\section{Temperature tolerance set by relative humidity}

A mask store is to be held at 20~$^\circ$C and 30\,\% relative humidity (RH). Its air is warmed and cooled slowly at fixed water-vapour pressure $p$. The readings below are made for this exercise and rounded to one decimal. Their errors are independent, with mean zero and standard deviation $s=0.1$ percentage points; errors in temperature are set to zero.

\begin{center}
\begin{tabular}{ccc}
$t_i$ ($^\circ$C) & reading $h_i$ (\%) & fit, derived below (\%)\\ \hline
16 & 38.6 & 38.57\\
18 & 33.9 & 33.99\\
20 & 30.1 & 30.01\\
22 & 26.5 & 26.53\\
24 & 23.5 & 23.50
\end{tabular}
\end{center}

\textbf{Problem.} Infer the molar latent heat of vaporisation $L$ and the humidity $h_0$ at $T_0=293.15$~K, with their standard errors. Then find the temperature tolerance that keeps the RH within $\Delta=2$ percentage points of its set value $h_s=30\,\%$.

\textbf{Model.} Define $h=p/p_s(T)$, where $p_s$ is the saturation pressure over liquid water. For an ideal vapour, with the liquid's molar volume neglected, the Clausius--Clapeyron equation reads $d\ln p_s/dT=L/(RT^2)$. At fixed $p$,
\begin{equation}
\frac{d\ln h}{dT}=-\frac{L}{RT^2}.
\end{equation}
With $L$ constant over the interval, integration from $T_0$ gives a straight line:
\begin{equation}
\ln h=a+\lambda u,\qquad u=\frac{T_0}{T}-1,\quad a=\ln h_0,\quad \lambda=\frac{L}{RT_0}.
\end{equation}

\textbf{Inference.} Let $y_i=\ln h_i$, and let $\bar u$ be the mean of the five $u_i$. Unweighted least squares gives
\begin{equation}
\lambda=\sum_i c_i y_i,\quad a=\sum_i b_i y_i,\quad
c_i=\frac{u_i-\bar u}{\sum_j(u_j-\bar u)^2},\quad b_i=\frac15-\bar u\,c_i.
\end{equation}
To first order $\delta y_i=\delta h_i/h_i$, so independence of the errors yields
\begin{equation}
\sigma_\lambda^2=s^2\sum_i\frac{c_i^2}{h_i^2},\qquad
\sigma_a^2=s^2\sum_i\frac{b_i^2}{h_i^2}.
\end{equation}
Since $L=RT_0\lambda$ and $h_0=e^a$, the standard errors are $\sigma_L=RT_0\sigma_\lambda$ and $\sigma_{h_0}=h_0\sigma_a$. The data give
\begin{align}
L&=(44.2\pm0.4)\ \text{kJ/mol},\\
h_0&=(30.01\pm0.05)\,\%.
\end{align}
Each reading lies within $2s$ of the fit. At $T_0$ the RH falls by $(6.19\pm0.06)\,\%$ of its value per kelvin.

A common gain error $h_i\to g h_i$ adds $\ln g$ to every $y_i$. Because $\sum_i c_i=0$ and $\sum_i b_i=1$, it leaves $L$ unchanged and multiplies $h_0$ by $g$.

\textbf{Tolerance.} Now adjust $p$ so that $h=h_s$ at $T_0$, and hold it there. Put $q=\ln(1+\Delta/h_s)$ and $r=-\ln(1-\Delta/h_s)$. Setting $h=h_s+\Delta$ and $h=h_s-\Delta$ in the model gives the permitted cooling and warming,
\begin{equation}
\theta_-=\frac{T_0q}{\lambda+q},\qquad \theta_+=\frac{T_0r}{\lambda-r}.
\end{equation}
Here $\lambda>r$, and $r-q=-\ln(1-\Delta^2/h_s^2)>0$, so $\theta_-<\theta_+$: cooling sets the symmetric tolerance. Differentiation with respect to $\lambda$ carries its error through:
\begin{equation}
\sigma_{\theta_-}=\frac{T_0q}{(\lambda+q)^2}\,\sigma_\lambda
=\frac{\theta_-\sigma_\lambda}{\lambda+q}.
\end{equation}
The results are $\theta_-=(1.038\pm0.009)$~K and $\theta_+=1.118$~K. Since $h$ decreases with $T$, a temperature held within $\theta_-$ of $T_0$ keeps the RH within the required band.

The permitted temperature change, $\theta_-$ for cooling and $\theta_+$ for warming, is plotted against the permitted RH deviation $\Delta$, with $h_s=30\,\%$, $T_0=293.15$~K and the fitted $\lambda=18.2$ held fixed. The two limits nearly coincide for small $\Delta$ and separate as the band widens, with cooling always the stricter one. The vertical line marks the required $\Delta=2$ percentage points.

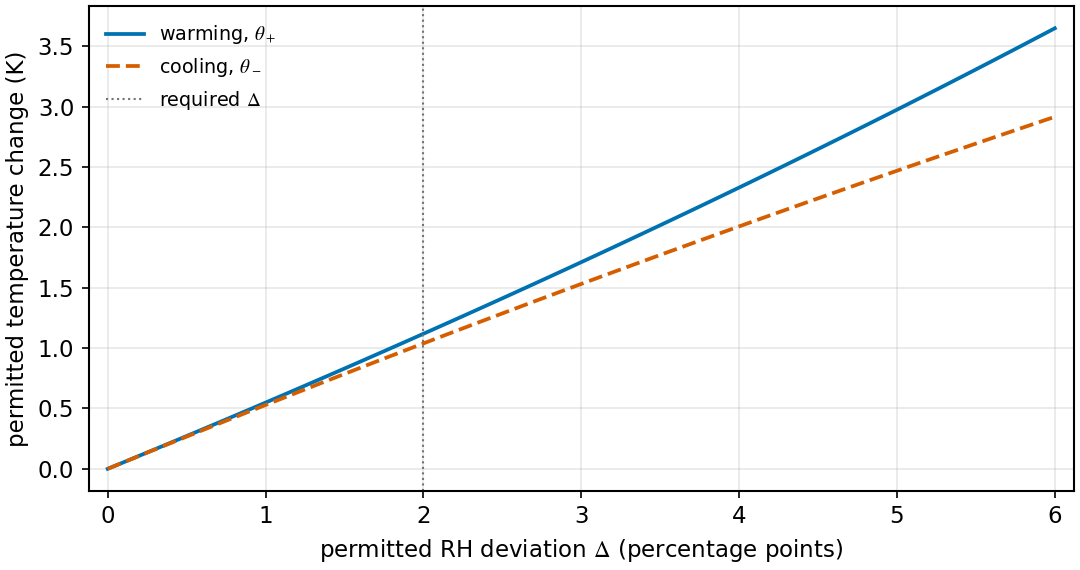

